Hole collection at the etch front under backside illumination

PROBLEM

An n-type silicon wafer is etched anodically from the front and illuminated from the back. The light generates holes at the back face at the rate G per unit area, and that face has the surface recombination velocity S. A field-free layer of thickness d, with hole diffusion coefficient D and diffusion length L, separates the back face from a perfectly collecting etch front.

(a) Find the hole flux J that reaches the front by solving the diffusion equation.
(b) Find J again by summing the probabilities of the paths of a single hole.
(c) State what each route assumes.
(d) Evaluate the result for a Czochralski n-Si wafer with the given diffusion length L = 200 μm.

SOLUTION

Conventions

The coordinate x runs from the back face, x = 0, to the edge of the space-charge region at the etch front, x = d. Fluxes count holes per unit area and time and are positive toward the front. The density p(x) is the hole density under illumination minus that in the dark, and J is likewise the flux added by the light. The bulk lifetime is τ, with L = √(Dτ), and S ≥ 0. Define

u = d/L,   σ = SL/D,   η = J/G.

The ratio η is the collection efficiency.

(a) First route: the steady diffusion equation

Step 1. Equation in the layer. Without a field, the hole flux is given by Fick's law, j = −D dp/dx. In the steady state the flux decreases along x by the amount that recombines, dj/dx = −p/τ. Together these give

d²p/dx² = p/L².   (1)

Step 2. Boundary conditions. A perfectly collecting front holds the hole density at zero, in the light as in the dark. At the back face, the generated holes either recombine there, at the rate S p(0) per unit area, or diffuse into the layer. Hence

p(d) = 0,   (2)

G = S p(0) + j(0).   (3)

Step 3. Solution. The general solution of (1) can be written as

p(x) = A sinh[(d − x)/L] + B cosh[(d − x)/L].

Condition (2) requires B = 0. The flux is then

j(x) = (DA/L) cosh[(d − x)/L].

Inserting p(0) = A sinh u and j(0) = (DA/L) cosh u into (3) gives

G = (DA/L)(cosh u + σ sinh u).

This fixes A. With the abbreviation Δ = cosh u + σ sinh u, the profile is

p(x) = (GL/D) sinh[(d − x)/L]/Δ.   (4)

Step 4. Flux at the front. At x = d the hyperbolic cosine in j(x) equals 1, so J = DA/L = G/Δ. Written out,

J = G/[cosh(d/L) + (SL/D) sinh(d/L)].   (5)

Step 5. Check by counting the losses. From (4), the back face removes the flux

S p(0) = G σ sinh u/Δ,

and the bulk removes

∫₀ᵈ (p/τ) dx = G (cosh u − 1)/Δ.

Collection, bulk recombination and surface recombination therefore stand in the ratio

1 : (cosh u − 1) : σ sinh u.   (6)

The three terms add up to Δ, so the three fluxes add up to G.

(b) Second route: summing the paths of one hole

Step 1. The random walk. Place sites 0, 1, …, N at the spacing a = d/N, with N ≥ 2. Site 0 is the back face and site N is the front. A hole on an interior site hops to each of its two neighbours at the rate w and recombines at the rate 1/τ.

A free walk without recombination makes on average 2wt hops in the time t. Their directions are independent, so the mean square displacement is 2wa²t. Equating this to 2Dt defines the hopping rate:

w = D/a².

Each site stands for a slice of thickness a. If site 0 holds n₀ holes per unit area, their density is n₀/a and the surface removes S n₀/a of them per unit area and time. A hole on site 0 therefore has the additional recombination rate S/a, and it can hop in one direction, to site 1. A hole that reaches site N is collected.

Step 2. Passage on an unbounded chain. Consider first an infinite chain of interior sites. Let z be the probability that a hole reaches a chosen neighbouring site before it recombines. To reach a site m steps away it must reach each intermediate site in turn. The walk has no memory, so that probability is z^m.

The next event in the life of the hole is a hop toward the chosen neighbour with probability w/(2w + 1/τ), a hop away from it with the same probability, or recombination. After a hop away the target is two steps distant. Thus

z = w(1 + z²)/(2w + 1/τ).

Since 1/(wτ) = a²/L², this is

z + 1/z = 2 + a²/L².

The two roots are positive and reciprocal, and the probability is the one below 1. Write it as z = exp(−θ) with θ > 0. Then

cosh θ = 1 + a²/(2L²),   or   sinh(θ/2) = a/(2L).   (7)

Step 3. One excursion from site 1. Let U be the probability that a hole starting on site 1 arrives at site 0 without having touched site N. Let V be the probability that it arrives at site N without having touched site 0. Until one of these arrivals the hole moves on interior sites, so U and V are the same in the wafer as on the unbounded chain.

On the unbounded chain the hole reaches site 0 with probability z. It does so either before touching N, or by touching N first and then travelling N steps back. The same division applies to reaching site N, which is N − 1 steps away:

z = U + V z^N,

z^(N−1) = V + U z^N.

Eliminating V and U in turn gives

U = [z − z^(2N−1)]/[1 − z^(2N)] = sinh[(N − 1)θ]/sinh(Nθ),

V = [z^(N−1) − z^(N+1)]/[1 − z^(2N)] = sinh θ/sinh(Nθ).   (8)

Step 4. Sum over returns to the back face. A hole on site 0 leaves for site 1 before recombining with the probability

b = w/(w + 1/τ + S/a) = 1/(1 + a²/L² + Sa/D).

A collected hole has made some number k = 0, 1, 2, … of round trips from site 0, each of probability bU, followed by one crossing of probability bV. Different values of k are mutually exclusive, and bU < 1. The collection probability on the chain is therefore the geometric series

η_N = bV [1 + bU + (bU)² + …] = V/(1/b − U).

Insert (8), and expand

sinh[(N − 1)θ] = sinh(Nθ) cosh θ − cosh(Nθ) sinh θ.

By (7), 1/b − cosh θ = Sa/D + a²/(2L²). It follows that

1/η_N = cosh(Nθ) + [Sa/D + a²/(2L²)] sinh(Nθ)/sinh θ.   (9)

Step 5. Continuum limit. Let N → ∞ at fixed d, D, τ and S, so that a → 0. Equation (7) gives θ = 2 arsinh[a/(2L)] and sinh θ = (a/L)√[1 + a²/(4L²)]. Hence

Nθ → d/L,   [Sa/D + a²/(2L²)]/sinh θ → SL/D,

and 1/η_N tends to cosh u + σ sinh u. Holes start at the constant rate G per unit area, and each is collected with the same probability. The steady flux at the front is G times that probability:

J = G/[cosh(d/L) + (SL/D) sinh(d/L)].

This agrees with (5), and no differential equation was solved to obtain it.

(c) What each route assumes

Both routes rest on five premises.

1. The back face and the front are parallel planes, and the illumination is uniform. A front made of pore tips is represented by a uniform absorbing plane.
2. All holes are generated in a sheet at x = 0.
3. The holes do not drift in the layer. The parameters D, τ and S are constants, independent of the hole density; this is the low-injection premise, taken for p much smaller than the donor density.
4. Every hole that reaches x = d is removed, and none returns.
5. The thickness d is held fixed while the flux is calculated.

The first route treats the holes as a continuous density. It assumes Fick's law, the local recombination rate p/τ and a steady state from the outset. The two faces enter as the boundary conditions (2) and (3). It needs no description of individual paths.

The second route assumes independent holes that make unbiased hops between neighbouring sites, without memory and with constant rates of hopping and recombination. The absence of memory allows probabilities to be multiplied, and the restriction to neighbours ensures that no site is skipped. D enters through the mean square displacement and S through the rate S/a, and the spacing is removed by the limit a → 0.

The second route uses a steady G in its last step alone. It therefore also shows that, at fixed d, the fraction η of the holes generated by a light pulse of any shape is eventually collected.

(d) Values for the wafer

Take d = 400 μm and G = 10¹⁷ cm⁻² s⁻¹ as the conditions of the exercise. The assumed model parameters are D = 10 cm²/s, S = 100 cm/s and a donor density of 10¹⁶ cm⁻³. The results that follow belong to this model.

The lifetime is τ = L²/D = 40 μs, and the velocity with which S is compared is D/L = 500 cm/s. Then u = 2, σ = 0.200 and Δ = 4.49, so that

η = 0.2228,   J = 2.23 × 10¹⁶ cm⁻² s⁻¹.

With q the elementary charge, the photocurrent density is qJ = 3.57 mA/cm².

By (6), 22.3 % of the holes are collected, 61.6 % recombine in the bulk and 16.2 % recombine at the back face. The profile (4) is largest at x = 0, where p = 1.62 × 10¹⁴ cm⁻³. This is 1.6 % of the donor density, consistent with premise 3.

For the same parameters the chain formula (9) gives η_N = 0.2071 for N = 10, 0.2211 for N = 100 and 0.2227 for N = 1000, approaching the value from (5).

As the front advances, d decreases. Since dΔ/du = sinh u + σ cosh u is positive, η then rises. The following lines compare d = 400 μm with d = 200 μm, each treated as a steady state, for three assumed values of S.

S = 100 cm/s: η rises from 0.223 to 0.562.
S = 1000 cm/s: η rises from 0.0908 to 0.257.
S = 10000 cm/s: η rises from 0.0131 to 0.0399.

How does the collection efficiency change over the whole course of the etch? The figure shows η from (5) against d on a logarithmic scale, at fixed L = 200 μm and D = 10 cm²/s, for these three values of S and for S = 0, where holes are lost in the bulk alone. For d well above L the curves become parallel, each falling as exp(−d/L) with the back face costing a constant factor 1 + σ, while for d → 0 they all rise to η = 1.

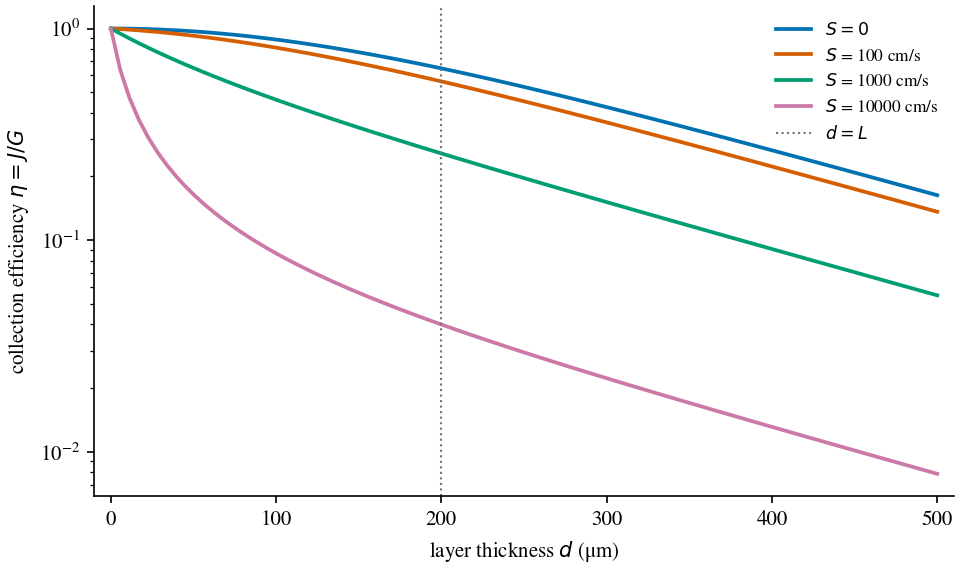

To keep J constant during the etch, G must be lowered in proportion to Δ. For S = 100 cm/s, the generation rate needed at d = 200 μm is 0.396 times that needed at d = 400 μm.